**Ultrasonic measurement of the trimethylindium fraction in hydrogen**

**Problem**

A stream of hydrogen carries trimethylindium vapour, In(CH₃)₃, from a bubbler to a reactor. An acoustic cell in the line measures the time that an ultrasonic pulse takes to cross a path of length L. The cell is first filled with pure hydrogen and then with the mixture, at the same temperature T. The mixture lengthens the transit time by Δt. Find the mole fraction x of trimethylindium.

Index 1 denotes hydrogen and index 2 trimethylindium. M is a molar mass, C a molar heat capacity at constant pressure, and R the gas constant.

Given data:

- temperature T = 300 K
- path length L = 10 cm
- increase in transit time Δt = 500 ns
- molar flow of hydrogen n₁ = 4 × 10⁻⁴ mol/s
- atomic masses: H 1.008 u, C 12.011 u, In 114.818 u

Assumed parameters of the model:

- C₁ = 29 J/(mol K)
- C₂ = 130 J/(mol K)

The gas is an ideal mixture of H₂ and monomeric In(CH₃)₃ that do not react. The sound wave has small amplitude, viscosity and heat conduction are left out, and the molecular energy follows the temperature of the wave, so that the full heat capacities apply. The gas flow has no component along the acoustic path, and delays in the electronics have been subtracted from the transit times.

(a) Derive the fractional change of the sound speed to first order in x.

(b) Calculate the sound speed and transit time in pure hydrogen, and the sensitivity of the sound speed to x.

(c) Find x from the first-order relation.

(d) Find x without expanding in x, and from it the molar flow of trimethylindium.

(e) Between the two measurements the gas warms, unnoticed, by θ = 0.1 K. How far does this shift the inferred x? Compare the shift with that caused by raising the assumed C₂ by 10 J/(mol K).

**Solution**

**(a) The first-order relation**

Consider one mole of gas with volume V and pressure p. In an adiabatic change the internal energy obeys

(C − R) dT = −p dV,

because the molar heat capacity at constant volume of an ideal gas is C − R. Differentiating pV = RT gives

p dV + V dp = R dT = −R p dV/(C − R).

Hence

dp/p = −γ dV/V, with γ = C/(C − R).

The density is ρ = M/V, so dρ/ρ = −dV/V. The Newton–Laplace relation, c² = dp/dρ along the adiabat, then gives

c² = γp/ρ = γRT/M = C R T/[(C − R)M].

In an ideal mixture the mass and the enthalpy are sums over the components. Per mole of mixture,

M = M₁ + x(M₂ − M₁),
C = C₁ + x(C₂ − C₁).

Define three dimensionless numbers:

a = (M₂ − M₁)/M₁,
b = (C₂ − C₁)/C₁,
g = (C₂ − C₁)/(C₁ − R).

Then M = M₁(1 + ax), C = C₁(1 + bx) and C − R = (C₁ − R)(1 + gx). At equal temperature the ratio of the sound speeds is

(c/c₁)² = (1 + bx)/[(1 + gx)(1 + ax)].  (1)

Taking the logarithm and using ln(1 + u) = u + O(u²) gives

ln(c/c₁) = −½(a + g − b)x + O(x²).

The two thermal terms combine:

g − b = (C₂ − C₁)[1/(C₁ − R) − 1/C₁] = R(C₂ − C₁)/[C₁(C₁ − R)].

With δc = c − c₁, the result is

δc/c₁ = −Sx,
S = ½{(M₂ − M₁)/M₁ + R(C₂ − C₁)/[C₁(C₁ − R)]}.  (2)

The expansion requires ax, bx and gx to be small compared with 1. For a heavy precursor in a light carrier this is a stricter condition than small x, because a is then large.

**(b) Pure hydrogen and the sensitivity**

The molar masses follow from the atomic masses and the Avogadro constant:

M₁ = 2.016 g/mol,
M₂ = 159.9 g/mol.

With R = 8.314 J/(mol K), the heat-capacity ratio of hydrogen in the model is

γ₁ = [29 J/(mol K)]/[20.69 J/(mol K)] = 1.402.

The sound speed is

c₁ = √(γ₁RT/M₁)
= √{1.402 × [8.314 J/(mol K)] × (300 K)/(0.002016 kg/mol)}
= 1317.0 m/s,

where 1 J/kg = 1 m²/s². The transit time in hydrogen is

t₁ = L/c₁ = (0.100 m)/(1317.0 m/s) = 75.928 µs.

The mass term in the braces of equation (2) is

a = [(159.9 − 2.016) g/mol]/(2.016 g/mol) = 78.33.

The units of the thermal term also cancel, since its numerator and denominator are both products of two molar heat capacities:

g − b = [8.314 J/(mol K)] × [101.0 J/(mol K)]/{[29 J/(mol K)] × [20.69 J/(mol K)]} = 1.400.

Therefore

S = ½(78.33 + 1.400) = 39.86.

The thermal term supplies 1.8 % of S. Both terms are positive here, so adding trimethylindium lowers the sound speed.

**(c) Mole fraction from the first-order relation**

The transit time in the mixture is t₁ + Δt. The fractional drop D of the sound speed is therefore

D = (c₁ − c)/c₁ = 1 − t₁/(t₁ + Δt) = Δt/(t₁ + Δt).

With Δt = 0.500 µs,

D = (0.500 µs)/(76.428 µs) = 0.006542.

Equation (2) gives

x_lin = D/S = 0.006542/39.86 = 1.641 × 10⁻⁴.

**(d) Mole fraction without the expansion**

Let r = (c/c₁)² = (1 − D)² = 0.98696. Multiplying out equation (1) gives a quadratic equation:

r a g x² + Bx − (1 − r) = 0, with B = r(a + g) − b.

Here a and g are positive and r lies between 0 and 1, so the product of the two roots, −(1 − r)/(r a g), is negative. There is one positive root:

x = 2(1 − r)/{B + √[B² + 4 r a g(1 − r)]}.  (3)

With b = 3.483, g = 4.883 and B = 78.64, this yields

x = 1.657 × 10⁻⁴.

The first-order value is lower than this by 0.96 %. The next order of the expansion explains the difference. From equation (1),

D = Sx − Qx² + O(x³),
Q = ½S² + ¼(a² + g² − b²).

Solving for x to second order in D gives

x = x_lin[1 + (Q/S)x_lin].

With Q/S = 58.5, the corrected value is 1.657 × 10⁻⁴. The first-order relation underestimates x because Q is positive: the speed falls less steeply as x grows.

Solving equation (1) without expanding in x gives equation (3), which is plotted here against Δt together with the first-order and second-order values, for T = 300 K, L = 10 cm and the assumed C₁ and C₂. At the measured Δt the three curves nearly coincide. At larger Δt the first-order value falls increasingly below equation (3), and the second-order correction removes most of the gap.

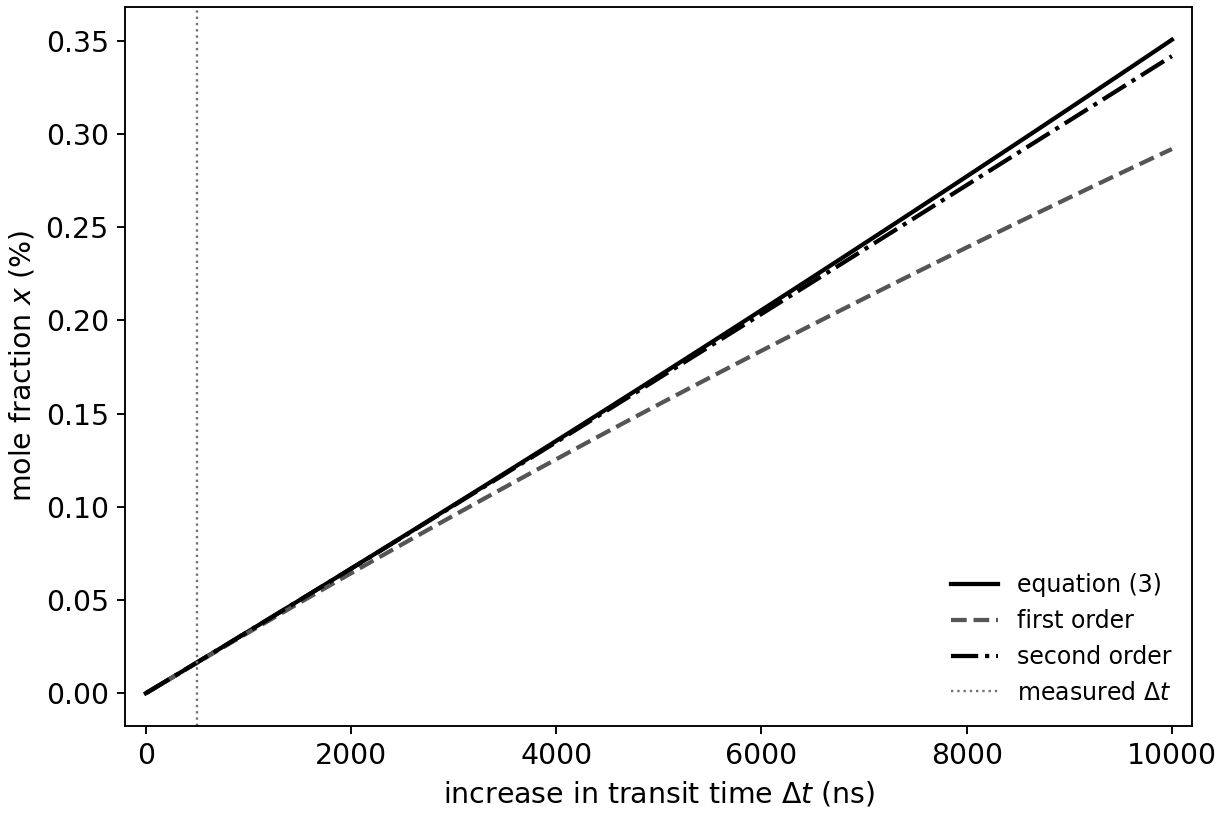

A forward calculation checks the root. At x = 1.657 × 10⁻⁴ the mixture has

M = 2.0422 g/mol,
C = 29.017 J/(mol K),
c = √{C R T/[(C − R)M]} = 1308.4 m/s.

The pulse then needs L/c = 76.428 µs. This exceeds t₁ by 500 ns, the measured increase.

The mole fraction is x = n₂/(n₁ + n₂), where n₂ is the molar flow of trimethylindium. Thus

n₂ = n₁x/(1 − x)
= (4 × 10⁻⁴ mol/s) × 1.657 × 10⁻⁴/(1 − 1.657 × 10⁻⁴)
= 6.63 × 10⁻⁸ mol/s.

**(e) Temperature drift and the assumed heat capacity**

At fixed composition and fixed heat capacities, c is proportional to √T. A small warming θ therefore changes the speed by the fraction θ/(2T). If this change is read as a change in composition, equation (2) gives, to first order in θ and x,

δx = −θ/(2TS)
= −(0.1 K)/[2 × (300 K) × 39.86]
= −4.18 × 10⁻⁶.

The magnitude of this shift is 2.5 % of the mole fraction found in (d). Warming raises the sound speed and so makes the gas appear poorer in trimethylindium.

For the heat capacity, x_lin = D/S at fixed D gives δx/x = −δS/S. Since C₂ enters S linearly,

δx/x = −R δC₂/[2S C₁(C₁ − R)].

For δC₂ = 10 J/(mol K), the numerator is

R δC₂ = 83.14 J²/(mol² K²),

and the denominator is

2S C₁(C₁ − R) = 4.783 × 10⁴ J²/(mol² K²).

Hence δx/x = −0.17 %. In this model the stated temperature drift shifts the inferred mole fraction more than the stated change in C₂ does.

**Results**

| Quantity | Value |
|---|---|
| Sound speed in hydrogen, c₁ | 1317 m/s |
| Sensitivity, S | 39.9 |
| Mole fraction, first order | 1.64 × 10⁻⁴ |
| Mole fraction, equation (3) | 1.66 × 10⁻⁴ |
| Trimethylindium flow, n₂ | 6.63 × 10⁻⁸ mol/s |
| Shift of x for a warming of 0.1 K | −4.18 × 10⁻⁶ |

These numbers belong to the model with the assumed values of C₁ and C₂.